\section*{Overlap of Bloch states at neighbouring $\mathbf k$ with augmentation}

\subsection*{1. Premises and conventions}

\textbf{Bloch states.} $\psi_{n\mathbf k}(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r)$ with $u_{n\mathbf k}$ lattice periodic. Brackets between Bloch states denote integrals over one cell of volume $\Omega$, summed over the two spinor components, and $\langle\psi_{m\mathbf k}|\psi_{n\mathbf k}\rangle=\delta_{mn}$. The gauge is periodic: $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$ for each reciprocal lattice vector $\mathbf G$. The wanted quantity is
\begin{equation}
M_{mn}(\mathbf k,\mathbf b)=\langle u_{m\mathbf k}|u_{n,\mathbf k+\mathbf b}\rangle
=\langle\psi_{m\mathbf k}|e^{-i\mathbf b\cdot\mathbf r}|\psi_{n,\mathbf k+\mathbf b}\rangle .
\end{equation}
The second form follows because $e^{-i\mathbf k\cdot\mathbf r}\,e^{-i\mathbf b\cdot\mathbf r}\,e^{i(\mathbf k+\mathbf b)\cdot\mathbf r}=1$.

\textbf{Augmentation.} Each atom at $\mathbf R$ carries a sphere of radius $r_c$; spheres do not overlap. With $\mathbf s=\mathbf r-\mathbf R$ and real spherical harmonics,
\begin{equation}
\phi_i(\mathbf s)=\frac{f_i(s)}{s}Y_{l_im_i}(\hat{\mathbf s}),\qquad
\tilde\phi_i(\mathbf s)=\frac{\tilde f_i(s)}{s}Y_{l_im_i}(\hat{\mathbf s}),\qquad
f_i=\tilde f_i\ \text{for } s\ge r_c ,
\end{equation}
with real $f_i,\tilde f_i$. The partial waves do not depend on $\mathbf k$ or on spin; spin--orbit coupling enters through the Hamiltonian and the spinor states. The projectors $p_i$ vanish outside the sphere and obey $\langle p_i|\tilde\phi_j\rangle=\delta_{ij}$. Write
\begin{equation}
P_{in\mathbf k}=\langle p_i|\tilde\psi_{n\mathbf k}\rangle ,
\end{equation}
a spinor in the spin index; in products $P^*P$ the spin sum is implied. The integral in $P$ runs over the whole sphere. The partial-wave set is taken as complete for the states considered, so that
\begin{equation}
\tilde\psi_{n\mathbf k}=\sum_i\tilde\phi_iP_{in\mathbf k},\qquad
\psi_{n\mathbf k}=\sum_i\phi_iP_{in\mathbf k}\quad(s<r_c),
\end{equation}
while $\psi_{n\mathbf k}=\tilde\psi_{n\mathbf k}$ outside all spheres. Sums over $i,j$ include the sum over atoms of the cell, with $i$ and $j$ on the same atom.

\subsection*{2. The augmented overlap}

The integrand $u^*_{m\mathbf k}u_{n,\mathbf k+\mathbf b}$ is periodic, so its cell integral does not depend on the choice of cell. Choose a cell that contains whole spheres. Outside the spheres, all-electron and pseudo integrands coincide. Adding and subtracting the pseudo integral inside the spheres gives
\begin{equation}
M_{mn}=\langle\tilde\psi_{m\mathbf k}|e^{-i\mathbf b\cdot\mathbf r}|\tilde\psi_{n,\mathbf k+\mathbf b}\rangle
+\sum_{\mathbf R}\int_{s<r_c}\!\!d^3s\;e^{-i\mathbf b\cdot(\mathbf R+\mathbf s)}
\left[\psi^*_{m\mathbf k}\psi_{n,\mathbf k+\mathbf b}-\tilde\psi^*_{m\mathbf k}\tilde\psi_{n,\mathbf k+\mathbf b}\right].
\end{equation}
Insert the partial-wave expansions in the bracket:
\begin{equation}
\boxed{\;M_{mn}(\mathbf k,\mathbf b)=\langle\tilde\psi_{m\mathbf k}|e^{-i\mathbf b\cdot\mathbf r}|\tilde\psi_{n,\mathbf k+\mathbf b}\rangle
+\sum_{ij}P^*_{im\mathbf k}\,q_{ij}(\mathbf b)\,P_{jn,\mathbf k+\mathbf b}\;}
\end{equation}
\begin{equation}
q_{ij}(\mathbf b)=e^{-i\mathbf b\cdot\mathbf R}\int_{s<r_c}e^{-i\mathbf b\cdot\mathbf s}Q_{ij}(\mathbf s)\,d^3s,\qquad
Q_{ij}=\phi_i\phi_j-\tilde\phi_i\tilde\phi_j .
\end{equation}

\textbf{Independence of the chosen image.} Replace $\mathbf R$ by $\mathbf R+\mathbf T$ with a lattice vector $\mathbf T$. Bloch's theorem multiplies $P^*_{im\mathbf k}P_{jn,\mathbf k+\mathbf b}$ by $e^{i\mathbf b\cdot\mathbf T}$, and $q_{ij}(\mathbf b)$ gains $e^{-i\mathbf b\cdot\mathbf T}$. The product is unchanged.

\subsection*{3. Multipole form of $q_{ij}(\mathbf b)$}

For real harmonics the plane wave expands as
\begin{equation}
e^{-i\mathbf b\cdot\mathbf s}=4\pi\sum_{LM}(-i)^Lj_L(bs)\,Y_{LM}(\hat{\mathbf b})\,Y_{LM}(\hat{\mathbf s}).
\end{equation}
Define the real Gaunt integral
\begin{equation}
\mathcal G^{LM}_{ij}=\int Y_{l_im_i}Y_{l_jm_j}Y_{LM}\,d\hat{\mathbf s}.
\end{equation}
The factor $s^2$ of the volume element cancels the $1/s^2$ of the partial waves:
\begin{equation}
\boxed{\;q_{ij}(\mathbf b)=e^{-i\mathbf b\cdot\mathbf R}\sum_{LM}4\pi(-i)^LY_{LM}(\hat{\mathbf b})\,\mathcal G^{LM}_{ij}
\int_0^{r_c}\!j_L(bs)\left[f_if_j-\tilde f_i\tilde f_j\right]ds\;}
\end{equation}
The Gaunt integral vanishes unless $|l_i-l_j|\le L\le l_i+l_j$ and $l_i+l_j+L$ is even, so the sum is finite.

\textbf{Example.} For $\mathbf b\parallel\hat{\mathbf z}$ the angular sums, which multiply $f_if_j-\tilde f_i\tilde f_j$ under the radial integral, are
\begin{equation}
ss:\ j_0(bs),\qquad sp_z:\ -i\sqrt3\,j_1(bs),\qquad p_zp_z:\ j_0(bs)-2j_2(bs).
\end{equation}

\subsection*{4. Expansion for small $\mathbf b$}

As $x\to0$, $j_0(x)=1+O(x^2)$, $j_1(x)=x/3+O(x^3)$ and $j_L(x)=O(x^L)$.

\begin{itemize}
\item $L=0$: since $4\pi Y_{00}Y_{00}=1$, this term gives $q_{ij}=\int Q_{ij}\,d^3s$ up to $O(b^2)$.
\item $L=1$: since $\sum_MY_{1M}(\hat{\mathbf b})Y_{1M}(\hat{\mathbf s})=\frac{3}{4\pi}\hat{\mathbf b}\cdot\hat{\mathbf s}$, the plane wave contributes $4\pi(-i)\frac{bs}{3}\frac{3}{4\pi}\hat{\mathbf b}\cdot\hat{\mathbf s}=-i\mathbf b\cdot\mathbf s$. The term is $-i\mathbf b\cdot\mathbf d_{ij}$ with $\mathbf d_{ij}=\int\mathbf s\,Q_{ij}\,d^3s$.
\item $L\ge2$: the terms are $O(b^2)$.
\end{itemize}
Multiplication by $e^{-i\mathbf b\cdot\mathbf R}=1-i\mathbf b\cdot\mathbf R+O(b^2)$ yields
\begin{equation}
\boxed{\;q_{ij}(\mathbf b)=q_{ij}-i\mathbf b\cdot(\mathbf R\,q_{ij}+\mathbf d_{ij})+O(b^2)\;}
\end{equation}
At $\mathbf b=0$ the overlap reduces to the augmented orthonormality condition
\begin{equation}
\langle\tilde\psi_{m\mathbf k}|\tilde\psi_{n\mathbf k}\rangle+\sum_{ij}P^*_{im\mathbf k}q_{ij}P_{jn\mathbf k}=\delta_{mn}.
\end{equation}

\subsection*{5. Berry connection and polarisation}

Take a gauge that is differentiable in $\mathbf k$. Then
\begin{equation}
M_{mn}(\mathbf k,\mathbf b)=\delta_{mn}-i\mathbf b\cdot\mathbf A_{mn}(\mathbf k)+O(b^2),\qquad
\mathbf A_{mn}=i\langle u_{m\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle .
\end{equation}
To find $\mathbf A$ in pseudo quantities, set $\tilde u_{n\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}\tilde\psi_{n\mathbf k}$ and split off the phase of the site:
\begin{equation}
P_{in\mathbf k}=e^{i\mathbf k\cdot\mathbf R}\bar P_{in\mathbf k},\qquad
\bar P_{in\mathbf k}=\langle p_i|e^{i\mathbf k\cdot(\mathbf r-\mathbf R)}|\tilde u_{n\mathbf k}\rangle .
\end{equation}
The augmentation term becomes
\begin{equation}
\sum_{ij}\bar P^*_{im\mathbf k}\,e^{i\mathbf b\cdot\mathbf R}q_{ij}(\mathbf b)\,\bar P_{jn,\mathbf k+\mathbf b}
=\sum_{ij}\bar P^*_{im\mathbf k}\left(q_{ij}-i\mathbf b\cdot\mathbf d_{ij}\right)\bar P_{jn,\mathbf k+\mathbf b}+O(b^2).
\end{equation}
The term $\mathbf R\,q_{ij}$ has cancelled against the phase of the projections. Expand $\tilde u_{n,\mathbf k+\mathbf b}$ and $\bar P_{jn,\mathbf k+\mathbf b}$ to first order and compare coefficients of $-i\mathbf b$:
\begin{equation}
\mathbf A_{mn}=i\langle\tilde u_{m\mathbf k}|\nabla_{\mathbf k}\tilde u_{n\mathbf k}\rangle
+\sum_{ij}\bar P^*_{im\mathbf k}\,q_{ij}\,i\nabla_{\mathbf k}\bar P_{jn\mathbf k}
+\sum_{ij}\bar P^*_{im\mathbf k}\,\mathbf d_{ij}\,\bar P_{jn\mathbf k}.
\end{equation}
For an insulator with electron charge $-e$, the Berry-phase theory gives the electronic polarisation, modulo its quantum, as $\mathbf P_{\rm el}=-\frac{e}{(2\pi)^3}\int_{\rm BZ}{\rm Tr}\,\mathbf A\,d^3k$, with the trace over occupied spinor bands. The last term of $\mathbf A$ supplies the on-site dipole part
\begin{equation}
\mathbf P_{\rm on\text{-}site}=-\frac{e}{(2\pi)^3}\int_{\rm BZ}\sum_{n}^{\rm occ}\sum_{ij}\bar P^*_{in\mathbf k}\,\mathbf d_{ij}\,\bar P_{jn\mathbf k}\,d^3k .
\end{equation}

\subsection*{6. Wilson loop}

Let $\mathbf k_j=\mathbf k_0+j\mathbf b$ with $N\mathbf b=\mathbf G$. Over the occupied bands,
\begin{equation}
W=M(\mathbf k_0,\mathbf b)\,M(\mathbf k_1,\mathbf b)\cdots M(\mathbf k_{N-1},\mathbf b).
\end{equation}
The last factor uses $\tilde\psi_{n\mathbf k_N}=\tilde\psi_{n\mathbf k_0}$ and hence $P_{in\mathbf k_N}=P_{in\mathbf k_0}$.

\textbf{Gauge.} A unitary mixing $V(\mathbf k)$ of the occupied bands sends $M(\mathbf k_j,\mathbf b)$ to $V^\dagger(\mathbf k_j)M(\mathbf k_j,\mathbf b)V(\mathbf k_{j+1})$. With $V(\mathbf k_N)=V(\mathbf k_0)$ the inner factors cancel, $W\to V^\dagger(\mathbf k_0)WV(\mathbf k_0)$, and the eigenvalues $w$ are invariant.

\textbf{Phase.} Define $\theta=-\arg w$. A state rigidly centred at $\bar{\mathbf r}$ contributes the phase factor $e^{-i\mathbf b\cdot\bar{\mathbf r}}$ per link, so $\theta=\mathbf G\cdot\bar{\mathbf r}$ modulo $2\pi$. For one band and $N\to\infty$, $\theta=\oint\mathbf A\cdot d\mathbf k$.

\textbf{Index.} On a time-reversal-invariant plane, follow the phases $\theta$ across half of the zone, between two time-reversal-invariant strings. The $Z_2$ index is the parity of the number of crossings with a generic reference line $\theta_{\rm ref}$.

\subsection*{7. Numerical illustration: a model on the Bi$_2$Se$_3$ lattice}

\textbf{String.} Bi$_2$Se$_3$ has space group 166 (compiled value, Park 2016) and hexagonal lattice constant $c=$ 28.636 \AA\ (compiled value, Luo 2012). The rhombohedral centring translation $(\frac23,\frac13,\frac13)$ restricts reciprocal vectors $(0,0,l)$ to multiples of $l=3$. The shortest one is
\begin{equation}
\mathbf G=\frac{2\pi}{\ell}\hat{\mathbf z},\qquad \ell=\frac c3 .
\end{equation}
Here $\ell=$ 9.55 \AA\ and $G=$ 0.658 \AA$^{-1}$. Being the shortest lattice vector in its direction, $\mathbf G$ can be completed to a primitive reciprocal basis $\mathbf g_1,\mathbf g_2,\mathbf G$. Consider the plane $\mathbf k=x\,\mathbf g_1+\frac{\kappa}{2\pi}\mathbf G$, put $\alpha=2\pi x$, and run the string over $\kappa$ from $0$ to $2\pi$.

\textbf{Model.} Everything beyond $\ell$ is an assumed model; its phases are not those of the material. One site per primitive cell, at $\mathbf R=0$ in the home cell, carries a real $s$ and a real $p_z$ orbital for each spin. Products of orbitals on different sites vanish, and so do projections of an orbital on other sites. The pseudo orbitals equal the $\tilde\phi_i$ of their site, hence $P_i=c_i(\mathbf k)$, the band coefficients. Let $\tau$ act on $(s,p_z)$ and $\sigma$ on spin. Take $q_{ss}=q_{pp}=q$, pseudo norms $1-q$, an assumed pseudo dipole $\tilde d=$ 0.4 \AA\ and an assumed on-site augmentation dipole $d=$ 0.2 \AA, both $sp_z$ elements along $z$. Parity forbids $ss$ and $p_zp_z$ dipoles. The boxed overlap gives
\begin{equation}
M=c^\dagger(\kappa)\left[(1-q)-ib\tilde d\,\tau_x+q-ibd\,\tau_x\right]c(\kappa')
=c^\dagger(\kappa)\left[1-ib(\tilde d+d)\tau_x\right]c(\kappa')
\end{equation}
to first order in $b$, with $\kappa'=\kappa+b\ell$. The monopole $q$ has restored the norm.

The assumed Hamiltonian, in units of a positive energy, is
\begin{equation}
H=(1-\cos\alpha-\cos\kappa)\tau_z+\sin\kappa\,\tau_y+\sin\alpha\,\tau_x\sigma_y .
\end{equation}
It is invariant under time reversal $i\sigma_yK$ (with $K$ complex conjugation) and inversion $\tau_z$, each combined with $(\alpha,\kappa)\to(-\alpha,-\kappa)$. Since $\sigma_y$ commutes with $H$ and with the overlap, each sector $\sigma_y=\pm1$ has one occupied band and one phase $\theta_\pm$.

\textbf{Occupied state.} In the sector $\sigma_y=+1$ let $h_x=\sin\alpha$, $h_y=\sin\kappa$, $h_z=\mu-\cos\kappa$, $\mu=1-\cos\alpha$. Then
\begin{equation}
E=|\mathbf h|=\sqrt{\sin^2\alpha+1+\mu^2-2\mu\cos\kappa}.
\end{equation}
$E=0$ would require $\sin\alpha=\sin\kappa=0$, where $h_z=\pm1$ for $\alpha=0$ and $h_z=1$ or $3$ for $\alpha=\pi$; the plane is gapped. Rotate the $\tau$ basis so that $(\tau_x,\tau_y,\tau_z)$ become the standard Pauli matrices $(\tau_3,\tau_1,\tau_2)$. The eigenvector for $-E$ is
\begin{equation}
v=\begin{pmatrix}-(h_y-ih_z)\\E+h_x\end{pmatrix},\qquad c=\frac{v}{\sqrt{v^\dagger v}},\qquad v^\dagger v=2E(E+h_x).
\end{equation}
For $0\le\alpha\le\pi$ it is smooth, periodic in $\kappa$ and nonzero, because $h_x\ge0$ and $E>0$.

\textbf{Phase.} The second component of $c$ is real, and the real part of $c^\dagger\partial_\kappa c$ vanishes by normalisation. The first component gives
\begin{equation}
i\,c^\dagger\partial_\kappa c=\frac{h_y\partial_\kappa h_z-h_z\partial_\kappa h_y}{2E(E+h_x)}=\frac{1-\mu\cos\kappa}{2E(E+\sin\alpha)},
\qquad c^\dagger\tau_xc=-\frac{\sin\alpha}{E}.
\end{equation}
With $dk=d\kappa/\ell$ the loop phase for $N\to\infty$ is
\begin{equation}
\boxed{\;\theta_+(\alpha)=\int_0^{2\pi}\frac{1-\mu\cos\kappa}{2E(E+\sin\alpha)}\,d\kappa
-\frac{\tilde d+d}{\ell}\int_0^{2\pi}\frac{\sin\alpha}{E}\,d\kappa\;}
\end{equation}

\textbf{Index of the model.} At $\alpha=0$, $\mu=0$ and $E=1$, so $\theta_+=\pi$. At $\alpha=\pi$, $\mu=2$ and
\begin{equation}
\theta_+=\frac12\int_0^{2\pi}\frac{1-2\cos\kappa}{5-4\cos\kappa}\,d\kappa
=\frac12\int_0^{2\pi}\left[\frac12-\frac{3/2}{5-4\cos\kappa}\right]d\kappa=\frac12(\pi-\pi)=0,
\end{equation}
using $\int_0^{2\pi}d\kappa/(5-4\cos\kappa)=2\pi/3$. The dipole term vanishes at both ends.

The sector $\sigma_y=-1$ follows from $\alpha\to-\alpha$. Inversion maps this string to the reversed one and changes the sign of $\tau_x$, which conjugates every link; hence $\theta_-=-\theta_+$ modulo $2\pi$. Crossings of $\theta_\pm$ with $\theta_{\rm ref}$, where $0<\theta_{\rm ref}<\pi$, are therefore crossings of $\theta_+$ with the points $\pm\theta_{\rm ref}+2\pi n$. Each interval between adjacent multiples of $\pi$ holds one such point. A continuous path from $\pi$ to $0$ crosses them an odd number of times: the index of this plane is 1 for every value of $d$.

\textbf{Numbers between the ends.} Phases in radians:

\begin{center}
\begin{tabular}{ccc}
$x$ & $\theta_+$ with $d$ omitted & $\theta_+$ with $d$ included\\ \hline
0.1 & 1.3917 & 1.3249\\
0.2 & 0.5974 & 0.5099\\
0.3 & 0.2538 & 0.1786
\end{tabular}
\end{center}

At $x=$ 0.2 a discrete product of 100 links, with the first-order overlap matrix above, gives $\theta_+=$ 0.5094. The on-site dipole displaces the band centre by
\begin{equation}
\Delta\bar z=\frac{\ell}{2\pi}\Delta\theta_+=-\frac{d}{2\pi}\int_0^{2\pi}\frac{\sin\alpha}{E}\,d\kappa ,
\end{equation}
which is −0.133 \AA\ in the sector $\sigma_y=+1$ and the opposite amount in the sector $\sigma_y=-1$. The augmentation dipole thus moves the Wilson-loop phases between the time-reversal-invariant strings, while their end values and the index of the model stay fixed.

With the on-site dipole included, $\theta_+$ lies below its value with $d$ omitted everywhere between the two time-reversal-invariant strings, while both curves start at $\pi$ for $x=0$ and end at $0$ for $x=\frac12$. The phases are plotted against $x$ in the limit $N\to\infty$, with $\tilde d=$ 0.4 \AA\ and $\ell=$ 9.55 \AA\ held fixed and $d=$ 0.2 \AA\ where it is included.

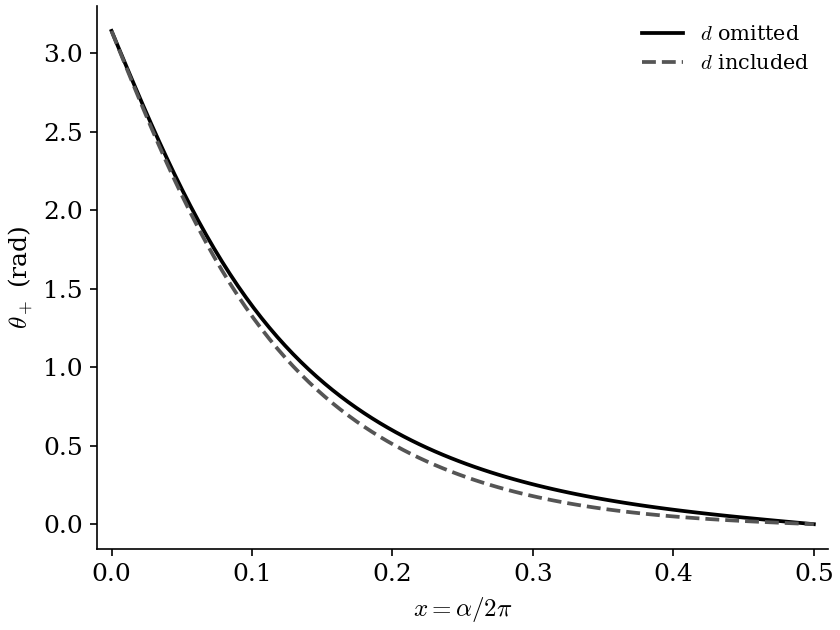

